## Appendix: Inferring the magnifications and the chief-ray angle of a reflective-mask projector

### Problem and data

A projector with image-side numerical aperture NA = 0.55 images a reflective mask in vacuum. Let $x$ be perpendicular to the plane of incidence at the mask and $y$ lie in it. The reduction factors $M_x$ and $M_y$ are mask lengths divided by the corresponding wafer lengths. The chief ray makes an angle CRA with the mask normal, and $s_c=\sin(\mathrm{CRA})$.

The readings below are made for this exercise and rounded as data are. The first three are polar angles, measured from the mask normal, of rays at the rim of the imaging cone. Angles in the plane of incidence count as positive on the imaging side.

| Reading | Value |
|---|---|
| Lower rim ray in the plane of incidence, $\theta_-$ | 1.1° |
| Upper rim ray in the plane of incidence, $\theta_+$ | 17.1° |
| Rim ray displaced from the chief ray along $x$, $\theta_t$ | 12.0° |
| Mask reflectance $R_1$ at incidence angle 5° | 0.638 |
| Mask reflectance $R_2$ at incidence angle 13° | 0.281 |

The errors are independent, with standard uncertainty $u_\theta$ = 0.05° for each of the three rim angles and $u_R$ = 0.005 for each reflectance. The two incidence angles of the reflectance readings are taken as free of error.

The mask carries a model multilayer, with the assumed reflectance law

$$R(\theta)=R_0\exp\left[-(\sin\theta/w)^4\right].$$

Its acceptance angle $\theta_{acc}$ is defined by $R(\theta_{acc})=R_0/2$. Required are $M_x$, $M_y$, CRA, $R_0$ and $\theta_{acc}$, and then the magnifications that the coating permits if the field width on the wafer is to be kept.

### Geometry of the cones

A mask grating of period $P$ changes a direction cosine by $\lambda/P$ per order. Its image has period $P/M$, so the image-side change is $M\lambda/P$. With the image-side chief ray normal to the wafer, the pupil point $(p_x,p_y)$, where $p_x^2+p_y^2\le \mathrm{NA}^2$, therefore corresponds at the mask to

$$s_x=p_x/M_x,\qquad s_y=s_c+p_y/M_y .$$

The imaging cone is an ellipse in direction-cosine space, centred at $(0,s_c)$, with semi-axes $b=\mathrm{NA}/M_x$ and $a=\mathrm{NA}/M_y$. Let the illumination fill the pupil. Specular reflection then places the incoming rays, traced from the mask back to the source, in the same ellipse centred at $(0,-s_c)$. If $s_c>a$, the two ellipses lie on opposite sides of $s_y=0$. If $s_c\le a$, both contain the origin. The cones are thus separate if and only if

$$s_c>\mathrm{NA}/M_y .$$

### Inferring the projector

The rim readings satisfy $\sin\theta_\pm=s_c\pm a$ and $\sin^2\theta_t=s_c^2+b^2$. Hence

$$s_c=\frac{\sin\theta_++\sin\theta_-}{2},\quad a=\frac{\sin\theta_+-\sin\theta_-}{2},\quad b=\sqrt{\sin^2\theta_t-s_c^2}.$$

To first order, with $u_\theta$ in radians,

$$u(s_c)=u(a)=\frac{u_\theta}{2}\sqrt{\cos^2\theta_++\cos^2\theta_-},$$

$$u(b)=\frac1b\sqrt{(\sin\theta_t\cos\theta_t\,u_\theta)^2+s_c^2\,u(s_c)^2}.$$

Since $M_y=\mathrm{NA}/a$ and $M_x=\mathrm{NA}/b$, relative uncertainties carry over unchanged. For the chief ray, $u(\mathrm{CRA})=u(s_c)/\cos(\mathrm{CRA})$. The results are

- $M_y$ = 4.002 ± 0.018,
- $M_x$ = 4.022 ± 0.043,
- CRA = 9.011° ± 0.035°.

Both magnifications agree with 4 within one standard uncertainty. The data are therefore consistent with an isomorphic 4× projector, and the nominal value 4 is used below.

The errors of $s_c$ and $a$ are correlated, with covariance $u_\theta^2(\cos^2\theta_+-\cos^2\theta_-)/4$. The separation margin is $s_c-a=\sin\theta_-$, and its uncertainty is $\cos\theta_-\,u_\theta$. The margin is 22 times this uncertainty, so the data establish that the cones are separate.

### Inferring the coating

Write $\sigma_1,\sigma_2$ for the sines of the two incidence angles and $D=\ln(R_1/R_2)$. Dividing the two reflectance equations removes $R_0$:

$$w^4=\frac{\sigma_2^4-\sigma_1^4}{D},\qquad \sin\theta_{acc}=w(\ln2)^{1/4}.$$

The remaining parameter is $R_0=R_1(R_1/R_2)^\kappa$, with $\kappa=\sigma_1^4/(\sigma_2^4-\sigma_1^4)$. The errors follow from

$$u(D)=u_R\sqrt{R_1^{-2}+R_2^{-2}},\qquad \frac{u(\sin\theta_{acc})}{\sin\theta_{acc}}=\frac{u(D)}{4D},$$

$$\frac{u(R_0)}{R_0}=u_R\sqrt{\frac{(1+\kappa)^2}{R_1^2}+\frac{\kappa^2}{R_2^2}} .$$

The fourth root divides the relative error of $D$ by four. The model coating has $R_0$ = 0.650 ± 0.005 and $\theta_{acc}$ = 12.38° ± 0.07°.

### The bound on the magnification

The upper rim ray in the plane of incidence has sine $s_c+a$. The largest angle in the cone is at least as large, so separation gives

$$\sin\theta_{max}\ge s_c+\frac{\mathrm{NA}}{M_y}>\frac{2\,\mathrm{NA}}{M_y}.$$

Requiring $\theta_{max}\le\theta_{acc}$ yields the necessary condition

$$M_y>M_{min}=\frac{2\,\mathrm{NA}}{\sin\theta_{acc}},\qquad \frac{u(M_{min})}{M_{min}}=\frac{u(D)}{4D}.$$

Here $M_{min}$ = 5.13 ± 0.03. The value 4 lies below it by 37 standard uncertainties. Lowering the chief-ray angle cannot rescue the 4× design, because the bound already allows every $s_c>a$.

The usable mask area is given as 104 mm along $x$ and 132 mm along $y$. The wafer field is this width divided by $M_x$ and this height divided by $M_y$. Keeping the width of 26.0 mm fixes $M_x=4$, whereas $M_y$ must exceed $M_{min}$. The two magnifications must then differ: the projector becomes anamorphic.

Suppose further that the original field height of 33.0 mm is to be covered by $n$ equal, abutting exposures, each using the full mask height. Then $M_y=4n$. The bound excludes $n=1$ and admits $n=2$, which gives $M_y=8$ and a field of 26.0 mm by 16.5 mm.

### Checking the whole pupil

The bound is necessary, and rays outside the plane of incidence must also be accepted. On the rim, put $v=p_y/\mathrm{NA}$:

$$\sin^2\theta=b^2(1-v^2)+(s_c+av)^2 .$$

For $b>a$ this is a concave parabola in $v$ with its vertex at $v_*=s_ca/(b^2-a^2)$. If $v_*\le1$, the largest angle obeys

$$\sin^2\theta_{max}=b^2+\frac{s_c^2b^2}{b^2-a^2}.$$

Separation and acceptance together then confine the chief ray to

$$a<s_c\le s_{up}=\sqrt{(\sin^2\theta_{acc}-b^2)(1-a^2/b^2)} .$$

For $M_x=4$ and $M_y=8$, $v_*$ = 0.691 at the upper limit and is smaller below it, so the condition $v_*\le1$ holds throughout. Differentiation gives

$$u(s_{up})=\frac{(1-a^2/b^2)\sin\theta_{acc}}{s_{up}}\,u(\sin\theta_{acc}).$$

The permitted chief-ray angles run from 3.94°, excluded, to 8.20° ± 0.08°. The interval is not empty, so the 4×/8× design satisfies both requirements for this model coating. The chief-ray angle inferred for the isomorphic projector lies above the interval and must be reduced when $M_y$ is doubled.

How does the range of permitted chief-ray angles depend on $M_y$? The plot shows its lower limit from separation and its upper limit from acceptance, with NA = 0.55, $M_x=4$ and $\theta_{acc}$ = 12.38° held fixed; where $v_*$ would exceed 1, the upper rim ray sets the upper limit, $s_c=\sin\theta_{acc}-a$. The two limits cross at $M_{min}$ = 5.13, and only to the right of this crossing is there a permitted interval between them, which widens as $M_y$ grows.

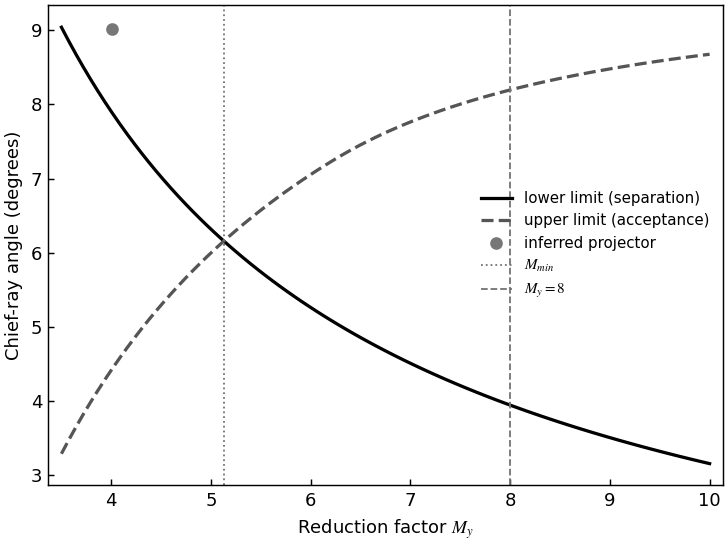

